Dear colleague,

The long-range part of the interaction between two ions in a simple metal follows from the sharp edge of the Fermi sphere. The problem below asks for its size, the spring constant that it gives to a distant pair, and its loss with temperature.

\section*{Problem}

A model wiring metal consists of identical ions in a free-electron gas. It has an assumed valence $Z=3$, an assumed ion density $n_i=60\ \mathrm{nm^{-3}}$ and an assumed screened form factor $w_s=0.3\ \mathrm{eV}$ at wave number $2k_F$. The electron mass is the free mass $m_e$. All results below belong to this model.

For pair distances $r$ of 1, 2 and 5 nm, use the leading term at large $r$ to find:

(a) the pair potential $\varphi(r)$ at zero temperature;

(b) the pair potential and the radial force constant $K=\partial^2\varphi/\partial r^2$ at $T=300$ K;

(c) the distance at which this temperature halves the amplitude of the oscillation.

\section*{Conventions and premises}

The energy at fixed volume contains $\frac12\sum_{i\neq j}\varphi(|\mathbf R_i-\mathbf R_j|)$, so each pair counts once with weight $\varphi$. A positive $K$ is a positive spring constant for a change of the pair's length. The corresponding off-diagonal element of the force-constant matrix, $\partial^2E/\partial u_i\partial u_j$ for displacements along the line of the pair, is $-K$.

The ions act on the electrons through a weak local pseudopotential, treated to second order. The electrons screen it in the random-phase approximation, without scattering by disorder. The Fourier transform $w_b(q)$ of one bare ion is an integral over volume, with the unit energy times volume. I write
\begin{equation}
w_b(q)=-\frac{g\,B(q)}{q^2},\qquad g=\frac{e^2}{\varepsilon_0},\qquad B(0)=Z,
\end{equation}
where $B$ is smooth, even in $q$, and bounded together with all its derivatives. With the volume per ion $\Omega_0=1/n_i$, the form factor in the problem is $w_s=w(2k_F)/\Omega_0$, where $w$ is the screened transform defined below. It has the unit of energy.

\section*{Solution}

\subsection*{From the electron response to the pair potential}

Let $\chi_0(q)$ be the density response of independent electrons and $v(q)=g/q^2$ the Coulomb interaction. The response to the bare potential is $\chi=\chi_0/(1-v\chi_0)$, and the screened potential of one ion is $w=w_b/(1-v\chi_0)$. In a volume $\Omega$, the second-order energy is
\begin{equation}
E_2=\frac{1}{2\Omega}\sum_{\mathbf q}\chi(q)\,|w_b(q)|^2\Big|\sum_j e^{-i\mathbf q\cdot\mathbf R_j}\Big|^2 .
\end{equation}
Its terms with $i\neq j$, together with the direct repulsion of the ions, give a pair potential with the transform
\begin{equation}
\Phi(q)=\frac{gZ^2}{q^2}+\frac{\chi_0w_b^2}{1-v\chi_0}
=\frac{g\left[Z^2q^2-g\chi_0\,(Z^2-B^2)\right]}{q^2\,(q^2-g\chi_0)} .
\end{equation}
Since $Z^2-B^2$ starts at order $q^2$, the apparent pole at $q=0$ cancels, and $\Phi$ is smooth and even there. The integral over the angles of $\mathbf q$ leaves
\begin{equation}
\varphi(r)=\frac{1}{2\pi^2r}\int_0^\infty q\,\Phi(q)\sin(qr)\,dq .
\label{eq:radial}
\end{equation}
The integrand is even in $q$, so the integral is half of one over the whole real line, and $q=0$ is no endpoint. A power-law tail must therefore come from a singularity of $\Phi$ at finite $q$.

\subsection*{The singularity at $2k_F$}

At zero temperature the Lindhard response is
\begin{equation}
\chi_0=-N_0F(x),\qquad
F(x)=\frac12+\frac{1-x^2}{4x}\ln\left|\frac{1+x}{1-x}\right|,
\qquad x=\frac{q}{2k_F},
\end{equation}
with $N_0=m_ek_F/(\pi^2\hbar^2)$, the density of states at the Fermi energy per volume for both spins. Put $x=1+u$. The leading nonsmooth part of $F$ near $u=0$ is $\frac12u\ln|u|$, hence
\begin{equation}
\chi_{0,\mathrm{sing}}=-\frac{N_0}{2}\,u\ln|u| .
\end{equation}
To find how this part enters $\Phi$, differentiate at fixed $w_b$ and $v$:
\begin{equation}
\frac{\partial\Phi}{\partial\chi_0}=\frac{w_b^2}{(1-v\chi_0)^2}=w^2 .
\end{equation}
The singular part of $\Phi$ thus carries the square of the \emph{screened} transform, taken at $2k_F$. The remaining nonsmooth terms are at most of order $u^2\ln^2|u|$. Their contribution to the tail is smaller by a factor of order $\ln\rho/\rho$, where $\rho=2k_Fr$, and drops out of the leading term.

For $\rho>0$, the Fourier integral of the logarithm, in the sense of generalized functions, is
\begin{equation}
\int_{-\infty}^{\infty}\ln|u|\cos(\rho u)\,du=-\frac{\pi}{\rho}.
\end{equation}
A derivative with respect to $\rho$ gives
\begin{equation}
\int_{-\infty}^{\infty}u\ln|u|\sin(\rho u)\,du=-\frac{\pi}{\rho^2}.
\end{equation}
In equation (\ref{eq:radial}), $\sin(qr)=\sin(\rho+\rho u)$. The function $u\ln|u|$ is odd, so the part $\cos\rho\,\sin(\rho u)$ survives. With $q\to2k_F$ in the smooth factor and $dq=2k_F\,du$,
\begin{equation}
\varphi(r)\to\frac{(2k_F)^2w(2k_F)^2}{2\pi^2r}
\left(-\frac{N_0}{2}\right)\left(-\frac{\pi}{\rho^2}\right)\cos\rho
=\frac{N_0\,w(2k_F)^2(2k_F)^3}{4\pi}\,\frac{\cos\rho}{\rho^3}.
\end{equation}
The free-electron relations $k_F^3=3\pi^2Z/\Omega_0$ and $N_0=3Z/(2E_F\Omega_0)$, with $w(2k_F)=\Omega_0w_s$, remove the volume per ion:
\begin{equation}
\varphi(r)\to A\,\frac{\cos(2k_Fr)}{(2k_Fr)^3},\qquad
A=\frac{9\pi Z^2w_s^2}{E_F}.
\label{eq:tail}
\end{equation}

\subsection*{Temperature}

The response of independent electrons is linear in their occupation. A Fermi function $f$ is a superposition of sharp steps at energies $E$ with weight $-\partial f/\partial E$, so the thermal response is the same superposition of zero-temperature responses. Take the limit of large $r$ at fixed $rT$. The phase for a step at $E$ is then
\begin{equation}
2k(E)\,r=2k_Fr+\frac{2r(E-E_F)}{\hbar v_F},
\end{equation}
because the next term is of order $rT^2$ and vanishes in this limit. The shift of the chemical potential, also of order $T^2$, drops out for the same reason. The weight is even about $E_F$, so the sine part averages to zero. With $s=(E-E_F)/k_BT$, the cosine is multiplied by
\begin{equation}
D=\int_{-\infty}^{\infty}\frac{\cos(ts)}{4\cosh^2(s/2)}\,ds
=\frac{\pi t}{\sinh\pi t},\qquad t=\frac{2rk_BT}{\hbar v_F}.
\end{equation}
In terms of $y=\pi t$,
\begin{equation}
\varphi(r,T)\to A\,\frac{\cos(2k_Fr)}{(2k_Fr)^3}\,\frac{y}{\sinh y},\qquad
y=\frac{2\pi rk_BT}{\hbar v_F}.
\label{eq:thermal}
\end{equation}

\subsection*{Radial force constant}

Differentiation of the oscillating function gives
\begin{equation}
\frac{d^2}{d\rho^2}\frac{\cos\rho}{\rho^3}
=-\frac{\cos\rho}{\rho^3}+\frac{6\sin\rho}{\rho^4}+\frac{12\cos\rho}{\rho^5}.
\end{equation}
The first term leads at large $\rho$. A derivative of $D$ with respect to $\rho$ brings a factor proportional to $k_BT/E_F$, which vanishes in the limit taken above. Since $d\rho=2k_F\,dr$,
\begin{equation}
K(r,T)\to-(2k_F)^2\,\varphi(r,T).
\label{eq:K}
\end{equation}
The potential falls as $r^{-3}$ at zero temperature, and so does the force constant: two derivatives of the cosine cost no power of $r$.

\subsection*{Numbers common to all distances}

The electron density is $Zn_i=180\ \mathrm{nm^{-3}}$, so
\begin{equation}
k_F=(3\pi^2Zn_i)^{1/3}=17.5\ \mathrm{nm^{-1}} .
\end{equation}
With $\hbar^2/m_e=0.07620\ \mathrm{eV\,nm^2}$, the Fermi energy and velocity follow:
\begin{equation}
E_F=\frac{\hbar^2k_F^2}{2m_e}=11.6\ \mathrm{eV},\qquad
\hbar v_F=\frac{\hbar^2k_F}{m_e}=1.33\ \mathrm{eV\,nm}.
\end{equation}
The amplitude in equation (\ref{eq:tail}) is
\begin{equation}
A=\frac{9\pi\,(3)^2\,(0.3\ \mathrm{eV})^2}{11.6\ \mathrm{eV}}
=1.97\ \mathrm{eV}.
\end{equation}

\subsection*{(a) Potential at zero temperature}

At $r=1$ nm the phase is $\rho=2k_Fr=34.94$ rad, with $\cos\rho=-0.930$. Equation (\ref{eq:tail}) gives
\begin{equation}
\varphi=1.97\ \mathrm{eV}\times
\frac{-0.930}{(34.94)^3}
=-43.0\ \mathrm{\mu eV}.
\end{equation}
The same steps for the other distances give:

\begin{center}
\begin{tabular}{cccc}
$r$ (nm) & $\rho$ (rad) & $\cos\rho$ & $\varphi(r,0)$ ($\mathrm{\mu eV}$)\\
\hline
1 & 34.94 & −0.930 & −43.0\\
2 & 69.87 & 0.728 & 4.21\\
5 & 174.68 & 0.312 & 0.115
\end{tabular}
\end{center}

\subsection*{(b) Potential and force constant at finite temperature}

At $T=300$ K the thermal energy is $k_BT=25.9$ meV. For $r=1$ nm, equation (\ref{eq:thermal}) gives $y=0.122$ and $D=y/\sinh y=0.9975$. Equation (\ref{eq:K}) then yields
\begin{equation}
K=-\left(2\times17.5\ \mathrm{nm^{-1}}\right)^2
\left(-0.0428\ \mathrm{meV}\right)
=52.3\ \mathrm{meV\,nm^{-2}}.
\end{equation}
For the three distances:

\begin{center}
\begin{tabular}{ccccc}
$r$ (nm) & $y$ & $D$ & $\varphi(r,T)$ ($\mathrm{\mu eV}$) & $K$ ($\mathrm{meV\,nm^{-2}}$)\\
\hline
1 & 0.122 & 0.9975 & −42.8 & 52.3\\
2 & 0.244 & 0.9901 & 4.16 & −5.08\\
5 & 0.610 & 0.9405 & 0.108 & −0.132
\end{tabular}
\end{center}

The tail gives a positive spring constant at 1 nm and negative ones at 2 and 5 nm. These signs follow the phase $2k_Fr$: they reverse whenever $r$ grows by $\pi/(2k_F)=0.0899$ nm.

\subsection*{(c) Distance of half amplitude}

The condition $y/\sinh y=1/2$ has the positive root $y_{1/2}=2.177$. From the definition of $y$,
\begin{equation}
r_{1/2}=\frac{y_{1/2}\,\hbar v_F}{2\pi k_BT}
=\frac{2.177\times1.33\ \mathrm{eV\,nm}}
{2\pi\times0.0259\ \mathrm{eV}}
=17.8\ \mathrm{nm}.
\end{equation}
At this distance the temperature halves the amplitude relative to its zero-temperature value at the same $r$. Since $r_{1/2}\propto1/T$, cooling the model metal to half the temperature doubles the distance.

The damping factor $D=y/\sinh y$ is plotted against the distance $r$ at 300 K and at 150 K, with the electron density fixed at $Zn_i=180\ \mathrm{nm^{-3}}$. Both curves start close to 1 and fall with distance; they cross one half at 17.8 nm and 35.7 nm, respectively.

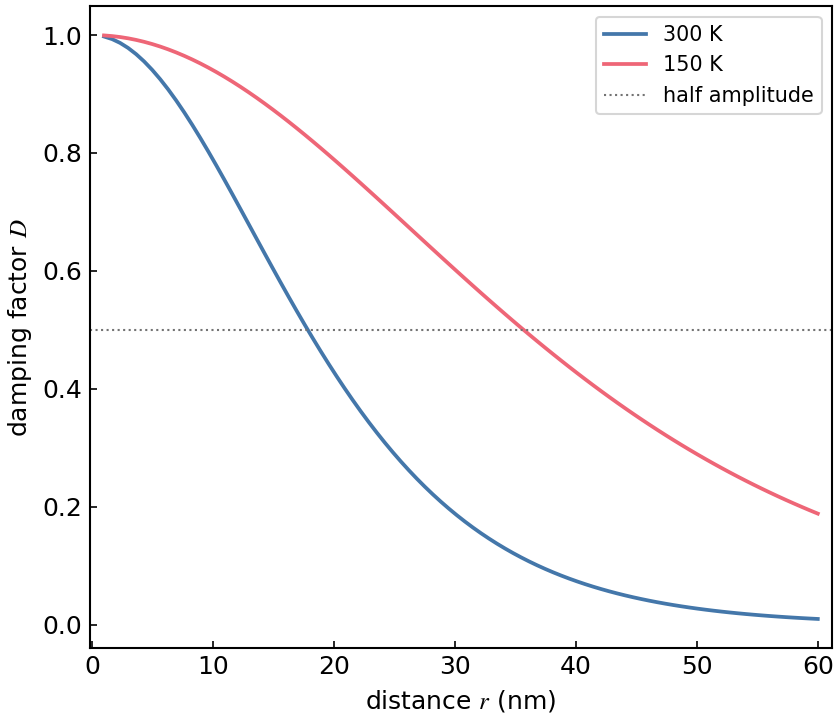

If you replace the assumed form factor by another value, every potential and force constant above scales with $w_s^2$, while the phases, the damping factors and $r_{1/2}$ stay as they are.